# Hard-wall disc with Rashba coupling

## Premises and conventions

A particle of spin 1/2 and effective mass $m>0$ moves in a plane, inside a disc of radius $R$. Polar coordinates $(r,\varphi)$ are measured from the centre, and spinors are written in the eigenbasis of $\sigma_z$. The results hold under two premises.

**Premise 1.** Inside the disc the Hamiltonian is

$$H=\frac{p_x^2+p_y^2}{2m}+\frac{\alpha}{\hbar}\,(\sigma_xp_y-\sigma_yp_x),\tag{1}$$

with constant $m$ and a constant Rashba coefficient $\alpha>0$. The zero of energy is the band energy at zero momentum.

**Premise 2.** The wall is hard: both components of the spinor vanish at $r=R$.

The scales of the problem and its dimensionless coupling and energy are

$$k_{\rm so}=\frac{m\alpha}{\hbar^2},\quad E_{\rm so}=\frac{\hbar^2k_{\rm so}^2}{2m},\quad E_R=\frac{\hbar^2}{2mR^2},\quad b=k_{\rm so}R,\quad \varepsilon=\frac{E}{E_R}.$$

To an energy $E\ge-E_{\rm so}$ belong the real wave numbers

$$K=\sqrt{k_{\rm so}^2+\frac{2mE}{\hbar^2}},\qquad k_\pm=K\mp k_{\rm so}.\tag{2}$$

With $\kappa=KR$ these definitions give $k_\pm R=\kappa\mp b$ and $\varepsilon=\kappa^2-b^2$. The number $k_-$ is positive, whereas $k_+$ has the sign of $E$.

The Bessel functions $J_l$ of integer order obey the recurrences

$$J_l'(t)=\frac{l}{t}J_l(t)-J_{l+1}(t),\qquad J_{l+1}'(t)=J_l(t)-\frac{l+1}{t}J_{l+1}(t),\tag{3}$$

and the reflection rules

$$J_l(-t)=J_{-l}(t)=(-1)^lJ_l(t).\tag{4}$$

The functions $J_l$ and $J_{l+1}$ have no common zero at $t\ne0$, because a solution of the linear first-order system (3) that vanishes at one such point vanishes identically. The $n$-th positive zero of $J_L$ is written $z_{L,n}$.

## Statement

**1. Levels.** The spectrum is discrete and lies above $-E_{\rm so}$. The eigenstates can be chosen with definite angular momentum $\hbar j$ about the axis, where $j=l+\tfrac12$ and $l$ is an integer. An energy $E>-E_{\rm so}$ with $E\neq0$ is a level of angular momentum $j$ if and only if

$$F_l\equiv J_l(k_+R)\,J_{l+1}(k_-R)+J_l(k_-R)\,J_{l+1}(k_+R)=0.\tag{5}$$

The reduced levels $\varepsilon$ therefore depend on $m$, $\alpha$ and $R$ through the single number $b$.

**2. Degeneracy.** For a given $j$ each level is nondegenerate. The levels of $j$ and $-j$ coincide, and their states form Kramers pairs.

**3. Eigenfunctions.** For $l\ge0$ and $E\ne0$ the eigenspinor is

$$\psi=\frac{1}{\sqrt{2\pi}}\begin{pmatrix}f(r)\,e^{il\varphi}\\ g(r)\,e^{i(l+1)\varphi}\end{pmatrix},\tag{6}$$

with

$$f=A\,J_l(k_+r)+B\,J_l(k_-r),\qquad g=A\,J_{l+1}(k_+r)-B\,J_{l+1}(k_-r).\tag{7}$$

The coefficients are $A=J_l(k_-R)$ and $B=-J_l(k_+R)$. If both of these vanish, they are replaced by $A=J_{l+1}(k_-R)$ and $B=J_{l+1}(k_+R)$. The squared norm is

$$\|\psi\|^2=R^2\left[A^2\Lambda_l(k_+R)+B^2\Lambda_l(k_-R)\right],\tag{8}$$

where

$$\Lambda_l(t)=J_l(t)^2+J_{l+1}(t)^2-\frac{2l+1}{t}\,J_l(t)J_{l+1}(t).$$

**4. Zero and negative energies.** The energy $E=0$ is a level of angular momentum $j$ if and only if

$$J_{|j|+1/2}(2b)=0.\tag{9}$$

The number of negative levels of angular momentum $j$ equals the number of positive zeros of $J_{|j|+1/2}$ that are smaller than $2b$.

**5. Weak coupling.** Without coupling, the levels of orbital angular momentum $\pm\hbar L$, with $L\ge0$, are $\varepsilon=z_{L,n}^2$. For $b\to0$ at fixed $L$ and $n$ they become

$$\varepsilon=\begin{cases}z_{L,n}^2-2(L+1)\,b^2+O(b^4),&|j|=L+\tfrac12,\\ z_{L,n}^2+2(L-1)\,b^2+O(b^4),&|j|=L-\tfrac12,\quad L\ge1.\end{cases}\tag{10}$$

## Proof

### Step 1. The Hamiltonian as a square

Define $D=(\sigma_xp_y-\sigma_yp_x)/\hbar$. Inserting $\mathbf p=-i\hbar\nabla$ and the Pauli matrices gives

$$D=\begin{pmatrix}0&\partial_-\\-\partial_+&0\end{pmatrix},\qquad \partial_\pm=\partial_x\pm i\partial_y=e^{\pm i\varphi}\left(\partial_r\pm\frac{i}{r}\,\partial_\varphi\right).\tag{11}$$

Since $\partial_+\partial_-=\partial_-\partial_+=\nabla^2$, the square of this operator is $D^2=-\nabla^2$. With $\alpha=\hbar^2k_{\rm so}/m$, the Hamiltonian (1) is a polynomial in $D$:

$$H=\frac{\hbar^2}{2m}\left(D^2+2k_{\rm so}D\right)=\frac{\hbar^2}{2m}\left(D+k_{\rm so}\right)^2-E_{\rm so}.\tag{12}$$

For a spinor that vanishes at the wall, integration by parts and the Schwarz inequality give

$$\|D\psi\|^2=\langle\psi|-\nabla^2\psi\rangle\le\|\psi\|\,\|\nabla^2\psi\|.$$

The Rashba term is therefore bounded relative to the Laplacian with hard-wall conditions, with relative bound zero. By the Kato–Rellich theorem $H$ is self-adjoint on the domain of that Laplacian. It inherits the compact resolvent of the Laplacian, so its spectrum is real and discrete. Because $H$ is elliptic with constant coefficients, its eigenfunctions are smooth throughout the disc, including the centre.

### Step 2. Separation of the angle

A spinor of the form (6) is an eigenfunction of $-i\partial_\varphi+\sigma_z/2$ with eigenvalue $j=l+\tfrac12$. The set of such spinors is called channel $j$. Fourier expansion of both components in $\varphi$ decomposes any spinor into mutually orthogonal channels.

By (11), $\partial_-$ lowers the angular index by one and $\partial_+$ raises it by one. The operator $D$ thus maps each channel into itself, and it acts on the radial functions as

$$D\begin{pmatrix}f\\g\end{pmatrix}=\begin{pmatrix}g'+(l+1)\,g/r\\-f'+l\,f/r\end{pmatrix}.\tag{13}$$

By (12), $H$ also maps each channel into itself. The wall condition reads $f(R)=g(R)=0$ in each channel separately. The eigenvalue problem can therefore be solved channel by channel, with the squared norm $\int_0^R(|f|^2+|g|^2)\,r\,dr$.

### Step 3. Time reversal

Define the antiunitary operator

$$\Theta\begin{pmatrix}\psi_\uparrow\\\psi_\downarrow\end{pmatrix}=\begin{pmatrix}-\psi_\downarrow^*\\\psi_\uparrow^*\end{pmatrix},\qquad\Theta^2=-1.$$

Complex conjugation interchanges $\partial_+$ and $\partial_-$. Both $D\Theta\psi$ and $\Theta D\psi$ then have the upper component $\partial_-\psi_\uparrow^*$ and the lower component $\partial_+\psi_\downarrow^*$. Hence $\Theta$ commutes with $D$ and with $H$, and it preserves the wall condition.

Applied to (6), $\Theta$ produces an upper component proportional to $-g^*e^{-i(l+1)\varphi}$ and a lower component proportional to $f^*e^{-il\varphi}$. This is a spinor with $l$ replaced by $-l-1$, that is, with $j$ replaced by $-j$. Since $j$ is half an odd integer, the two channels are different. Each eigenstate thus has an orthogonal partner of the same energy, which is the Kramers degeneracy.

The reflection rules (4) give the same symmetry for the function in (5):

$$F_{-l-1}=(-1)^{l+1}(-1)^l\,F_l=-F_l.$$

It therefore suffices to treat $l\ge0$, which is assumed from here on.

### Step 4. The first-order equation

Consider $D\chi=q\chi$ for real $q$, with no condition at the wall. By (13) this is the system

$$g'+\frac{l+1}{r}\,g=qf,\qquad -f'+\frac{l}{r}\,f=qg.\tag{14}$$

For $q\ne0$, the second equation gives $g$ in terms of $f$. Substitution into the first gives Bessel's equation,

$$f''+\frac{f'}{r}+\left(q^2-\frac{l^2}{r^2}\right)f=0.$$

Its solutions that are bounded at the centre are the multiples of $J_l(qr)$. The first recurrence in (3) then yields $g=J_{l+1}(qr)$, so the bounded solutions of (14) are the multiples of

$$\chi_q=\begin{pmatrix}J_l(qr)\\J_{l+1}(qr)\end{pmatrix},\qquad q\neq0.\tag{15}$$

For $q=0$ the two equations decouple, with solutions $f\propto r^l$ and $g\propto r^{-l-1}$. The latter is unbounded, so the bounded solutions are the multiples of

$$\chi_0=\begin{pmatrix}(r/R)^l\\0\end{pmatrix}.\tag{16}$$

With their angular factors restored, (15) and (16) are power series in $x$ and $y$, and hence smooth at the centre. None of them vanishes at the wall in both components, because $J_l$ and $J_{l+1}$ have no common zero at a nonzero argument.

### Step 5. The lower bound

Let $\psi$ be a normalised eigenstate. Take the expectation value of (12) and integrate by parts once. The boundary term contains $\psi^*$ at the wall and vanishes, which leaves

$$E+E_{\rm so}=\frac{\hbar^2}{2m}\,\bigl\|(D+k_{\rm so})\psi\bigr\|^2\ge0.$$

Equality would require $D\psi=-k_{\rm so}\psi$. By Step 4, $\psi$ would then be a nonzero multiple of $\chi_{-k_{\rm so}}$, which does not vanish at the wall. Hence $E>-E_{\rm so}$, and $K$ is real and positive for every level.

### Step 6. All smooth solutions at a given energy

By (12) and (2), the equation $H\psi=E\psi$ reads $[(D+k_{\rm so})^2-K^2]\psi=0$. It factorises as

$$(D-k_+)(D+k_-)\,\psi=0.\tag{17}$$

Since $K>0$, the sum $k_++k_-$ is positive, and any smooth solution can be split as $\psi=\psi_++\psi_-$, with

$$\psi_+=\frac{(D+k_-)\psi}{k_++k_-},\qquad\psi_-=-\frac{(D-k_+)\psi}{k_++k_-}.$$

Both parts are smooth and lie in the channel of $\psi$. The two factors in (17) commute, so

$$D\psi_+=k_+\psi_+,\qquad D\psi_-=-k_-\psi_-.\tag{18}$$

By Step 4, $\psi_+$ is a multiple of $\chi_{k_+}$ and $\psi_-$ is a multiple of $\chi_{-k_-}$. Conversely, each of these two spinors solves (17), and they are linearly independent because they belong to different eigenvalues of $D$. They therefore span the smooth solutions of the channel.

By (4), $\chi_{-k_-}$ has the components $J_l(k_-r)$ and $-J_{l+1}(k_-r)$, apart from a common factor $(-1)^l$. For $E\ne0$ the general smooth solution is thus (7), with arbitrary $A$ and $B$. The argument holds for either sign of $k_+$, so it includes the interval $-E_{\rm so}<E<0$.

### Step 7. The wall condition

For $E\ne0$, setting $f(R)=g(R)=0$ in (7) gives

$$\begin{pmatrix}J_l(k_+R)&J_l(k_-R)\\J_{l+1}(k_+R)&-J_{l+1}(k_-R)\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=0.\tag{19}$$

The determinant is $-F_l$. A nonzero solution exists if and only if $F_l=0$, which proves (5).

The second column of the matrix is nonzero, since $k_-R>0$. At a root the matrix therefore has rank one, and the level is nondegenerate in its channel. The first choice of $A$ and $B$ in Statement 3 satisfies the upper row of (19) identically and turns the lower row into $F_l=0$. The second choice does the same with the rows interchanged. The two choices cannot both vanish, because the matrix is nonzero.

Equation (5) has two kinds of root that do not by themselves signal a level. At $\kappa=0$ the arguments are $-b$ and $b$, and (4) makes the two terms of $F_l$ cancel for every $b$; Step 5 excludes this energy. At $E=0$ and $l\ge1$, both $J_l(k_+R)$ and $J_{l+1}(k_+R)$ vanish, so that again $F_l=0$ for every $b$.

At $E=0$ one has $k_+=0$ and $k_-=2k_{\rm so}$, and the solution (16) takes the place of (15):

$$f=A\,(r/R)^l+B\,J_l(2k_{\rm so}r),\qquad g=-B\,J_{l+1}(2k_{\rm so}r).$$

The condition $f(R)=0$ fixes $A=-B\,J_l(2b)$, so a nonzero state needs $B\ne0$. The condition $g(R)=0$ then becomes $J_{l+1}(2b)=0$. This proves (9), and the state is again unique up to a factor. Together with Step 3, Statements 1 and 2 are now established.

### Step 8. Orthogonality of the two parts and the norm

Let $(f_1,g_1)$ and $(f_2,g_2)$ be real solutions of (14) with eigenvalues $q_1$ and $q_2$. Eliminating the derivatives by means of (14) gives

$$\frac{d}{dr}(rf_1g_2)=r\,(q_2f_1f_2-q_1g_1g_2),\qquad\frac{d}{dr}(rg_1f_2)=r\,(q_1f_1f_2-q_2g_1g_2).$$

The difference of these equations is

$$\frac{d}{dr}\bigl[r\,(f_1g_2-g_1f_2)\bigr]=(q_2-q_1)\,r\,(f_1f_2+g_1g_2).$$

Take for the two solutions the spinors that multiply $A$ and $B$ in (7). Then $q_2-q_1=-(k_++k_-)$, and $f_1g_2-g_1f_2$ equals $-F_l$ at the wall. Integration from $0$ to $R$ yields

$$\int_0^R\bigl[J_l(k_+r)J_l(k_-r)-J_{l+1}(k_+r)J_{l+1}(k_-r)\bigr]\,r\,dr=\frac{R\,F_l}{k_++k_-}.\tag{20}$$

At a level the right side vanishes, so $\psi_+$ and $\psi_-$ are orthogonal on the disc and their squared norms add.

To find these norms, use (3) to obtain

$$\frac{d}{dt}\bigl[t^2(J_l^2+J_{l+1}^2)\bigr]=t\,\bigl[(2l+2)J_l^2-2l\,J_{l+1}^2\bigr],\qquad\frac{d}{dt}\bigl[t\,J_lJ_{l+1}\bigr]=t\,(J_l^2-J_{l+1}^2).$$

Subtracting $2l+1$ times the second identity from the first gives $(t^2\Lambda_l)'=t\,(J_l^2+J_{l+1}^2)$. Since $t^2\Lambda_l$ vanishes as $t\to0$, it follows that $\|\chi_q\|^2=R^2\Lambda_l(qR)$. This proves (8) and completes Statement 3.

The fractions of the norm carried by the two parts are

$$w_+=\frac{A^2\Lambda_l(k_+R)}{A^2\Lambda_l(k_+R)+B^2\Lambda_l(k_-R)},\qquad w_-=1-w_+.\tag{21}$$

### Step 9. Counting the negative levels

The operator $H$ depends linearly on $\alpha$, has a fixed domain, and has nondegenerate levels within a channel. By analytic perturbation theory each level is then an analytic function of $\alpha$. The Hellmann–Feynman theorem gives its slope at fixed $m$ and $R$ as $\partial E/\partial\alpha=\langle D\rangle$. For $E\ne0$, equation (18) and the orthogonality of the two parts turn this into

$$\frac{\partial E}{\partial\alpha}=w_+k_+-w_-k_-.\tag{22}$$

For a level at $E=0$, the expectation value of (12) gives $\langle D^2\rangle+2k_{\rm so}\langle D\rangle=0$. For a normalised state therefore

$$\left.\frac{\partial E}{\partial\alpha}\right|_{E=0}=-\frac{\|\nabla\psi\|^2}{2k_{\rm so}}<0.$$

A level that reaches zero thus crosses it downwards and cannot return. At $\alpha=0$ all levels are positive. By (9) and the nondegeneracy, one level of the channel crosses zero each time $2b$ passes a positive zero of $J_{l+1}$, and none crosses at any other value of $b$. This proves the count in Statement 4.

By the interlacing theorem for Bessel zeros, $z_{L,1}$ increases with $L$. The disc therefore has a negative level if and only if $2k_{\rm so}R>z_{1,1}$, where $z_{1,1}=$ 3.832.

### Step 10. Weak coupling

Write $P=J_l(\kappa)$ and $Q=J_{l+1}(\kappa)$. The function $F_l$ is even in $b$ at fixed $\kappa$, because $b\to-b$ interchanges its two terms. Its Taylor expansion is

$$F_l=2PQ+b^2\,(P''Q+PQ''-2P'Q')+O(b^4).\tag{23}$$

At $b=0$ the positive roots are the zeros of $P$, which belong to spin up with $L=l$, and the zeros of $Q$, which belong to spin down with $L=l+1$. These roots of $PQ$ are simple. By the implicit function theorem each continues as $\kappa=z+\delta$, where $z$ is the zero and $\delta$ is an even analytic function of $b$ that vanishes at $b=0$.

At a zero of $P$, the recurrences (3) and Bessel's equation give $P'=-Q$, $Q'=-(l+1)Q/z$ and $P''=Q/z$. Setting (23) to zero yields

$$-2Q^2\delta-\frac{2l+1}{z}\,Q^2b^2=O(b^4),$$

so that $\kappa^2=z^2-(2l+1)b^2+O(b^4)$. With $\varepsilon=\kappa^2-b^2$ and $l=L$, this is the first line of (10).

At a zero of $Q$, the same relations give $Q'=P$, $P'=lP/z$ and $Q''=-P/z$. Setting (23) to zero now yields

$$2P^2\delta-\frac{2l+1}{z}\,P^2b^2=O(b^4),$$

so that $\kappa^2=z^2+(2l+1)b^2+O(b^4)$. With $l=L-1$, this is the second line of (10).

Since $b^2E_R=E_{\rm so}$, each fourfold level with $L\ge1$ splits into two Kramers doublets separated by $4LE_{\rm so}$ at order $b^2$. This leading term is independent of $R$ and $n$, and the doublet with the larger $|j|$ lies lower.

## Numerical illustration

A surface-alloy island is represented by a model disc with the assumed parameters $m/m_e=$ 0.3, $\alpha=$ 300 meV nm and $R=$ 2.5 nm, where $m_e$ is the electron mass. All results below are those of the model. Its scales are $k_{\rm so}=$ 1.18 nm⁻¹, $E_{\rm so}=$ 177 meV and $E_R=$ 20.3 meV, and its coupling is $b=$ 2.953.

By Statement 1, the same reduced levels hold for any disc with the same product $m\alpha R$. A model dot in a two-dimensional semiconductor channel, with the assumed parameters $m/m_e=$ 0.05, $\alpha=$ 30 meV nm and $R=$ 150 nm, has this product and the energy scale $E_R=$ 0.0339 meV.

Statement 4 gives the number of negative levels from a comparison of $2b=$ 5.906 with the Bessel zeros:

- For $|j|=1/2$, $2b$ lies between $z_{1,1}=$ 3.832 and $z_{1,2}=$ 7.016, so there is one negative doublet.
- For $|j|=3/2$, $2b$ lies between $z_{2,1}=$ 5.136 and $z_{2,2}=$ 8.417, so there is one negative doublet.
- For $|j|\ge5/2$, $2b$ lies below $z_{3,1}=$ 6.380 and hence below the first zeros of all higher orders, so there is none.

Four states thus have negative energy. The table lists roots of (5), with the levels of a channel counted from below and $E=E_R(\kappa^2-b^2)$. Levels of one channel do not cross, so the $\nu$-th level starts at $b=0$ from the square of the $\nu$-th positive zero of $J_lJ_{l+1}$.

| $j$ | Level | $\varepsilon$ at $b=0$ | $\kappa$ | $\varepsilon$ | $E$, island (meV) | $E$, dot (meV) |
|---|---|---|---|---|---|---|
| ±1/2 | first | 5.78 | 1.640 | -6.03 | -122.5 | -0.204 |
| ±3/2 | first | 14.68 | 2.343 | -3.23 | -65.6 | -0.109 |
| ±5/2 | first | 26.37 | 3.361 | 2.58 | 52.4 | 0.087 |
| ±1/2 | second | 14.68 | 3.694 | 4.92 | 100.0 | 0.167 |
| ±7/2 | first | 40.71 | 4.459 | 11.17 | 226.9 | 0.378 |
| ±3/2 | second | 26.37 | 4.959 | 15.87 | 322.5 | 0.538 |

The second and fourth rows descend from the same fourfold level with $L=1$, and in the island they are separated by 166 meV. The lowest doublet with $|j|=5/2$ lies below the second doublet with $|j|=1/2$, which reverses their order at $b=0$.

The reduced energy $\varepsilon$ of the first four doublets of the table, computed from (5), is plotted against the coupling $b$, together with the lower bound $-b^2$ and a vertical line at the value $b=$ 2.953 of the island and the dot. Of the two doublets that start from $\varepsilon=$ 14.68, the one with $|j|=3/2$ falls as $-4b^2$ at first, whereas the one with $|j|=1/2$ starts flat, because its $b^2$ term in (10) vanishes for $L=1$. The four curves cross zero downwards at $b=$ 1.916, 2.568, 3.190 and 3.508, where $2b$ equals $z_{1,1}$, $z_{2,1}$, $z_{3,1}$ and $z_{1,2}$, as (9) requires.

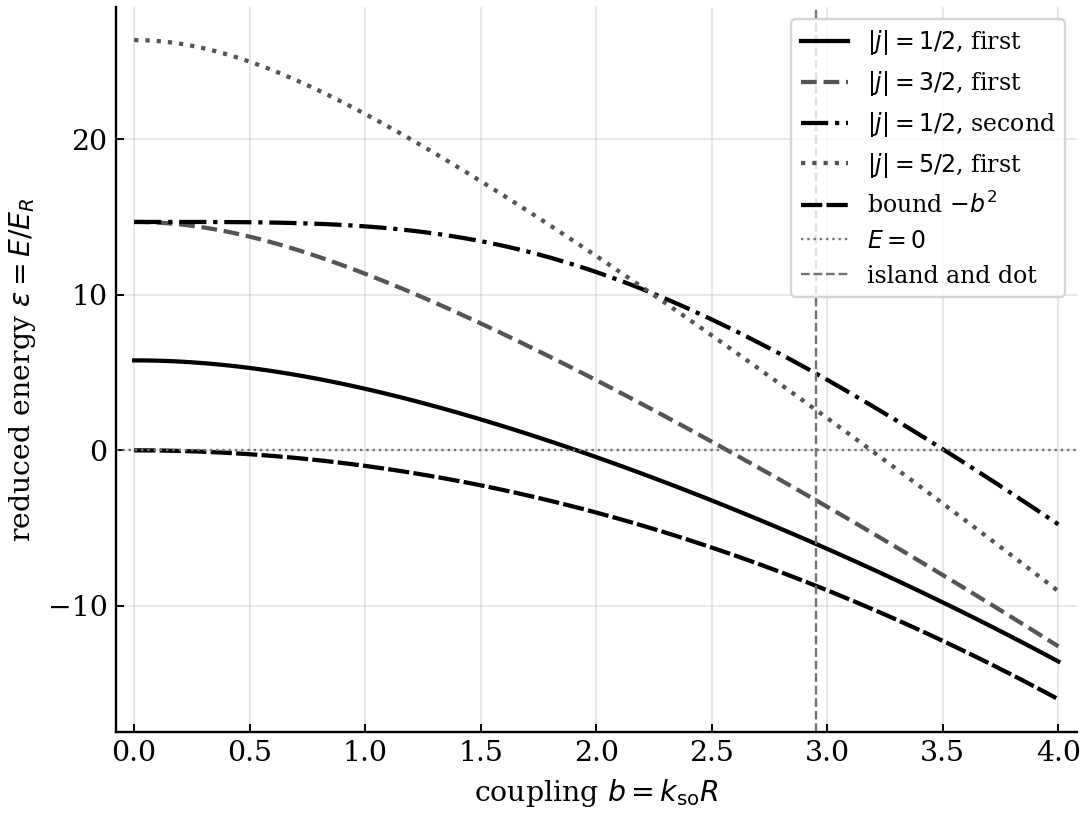

The ground doublet has $|j|=1/2$ and lies 54.7 meV above the bound $-E_{\rm so}$ of the island. Its wave numbers are $k_+=$ −0.525 nm⁻¹ and $k_-=$ 1.84 nm⁻¹, so both eigenvalues of $D$ in (18) are negative. Equation (21) gives the weights $w_+=$ 0.411 and $w_-=$ 0.589. By (22), the ground level of the island falls with increasing coupling at the rate $\partial E/\partial\alpha=$ −1.30 nm⁻¹.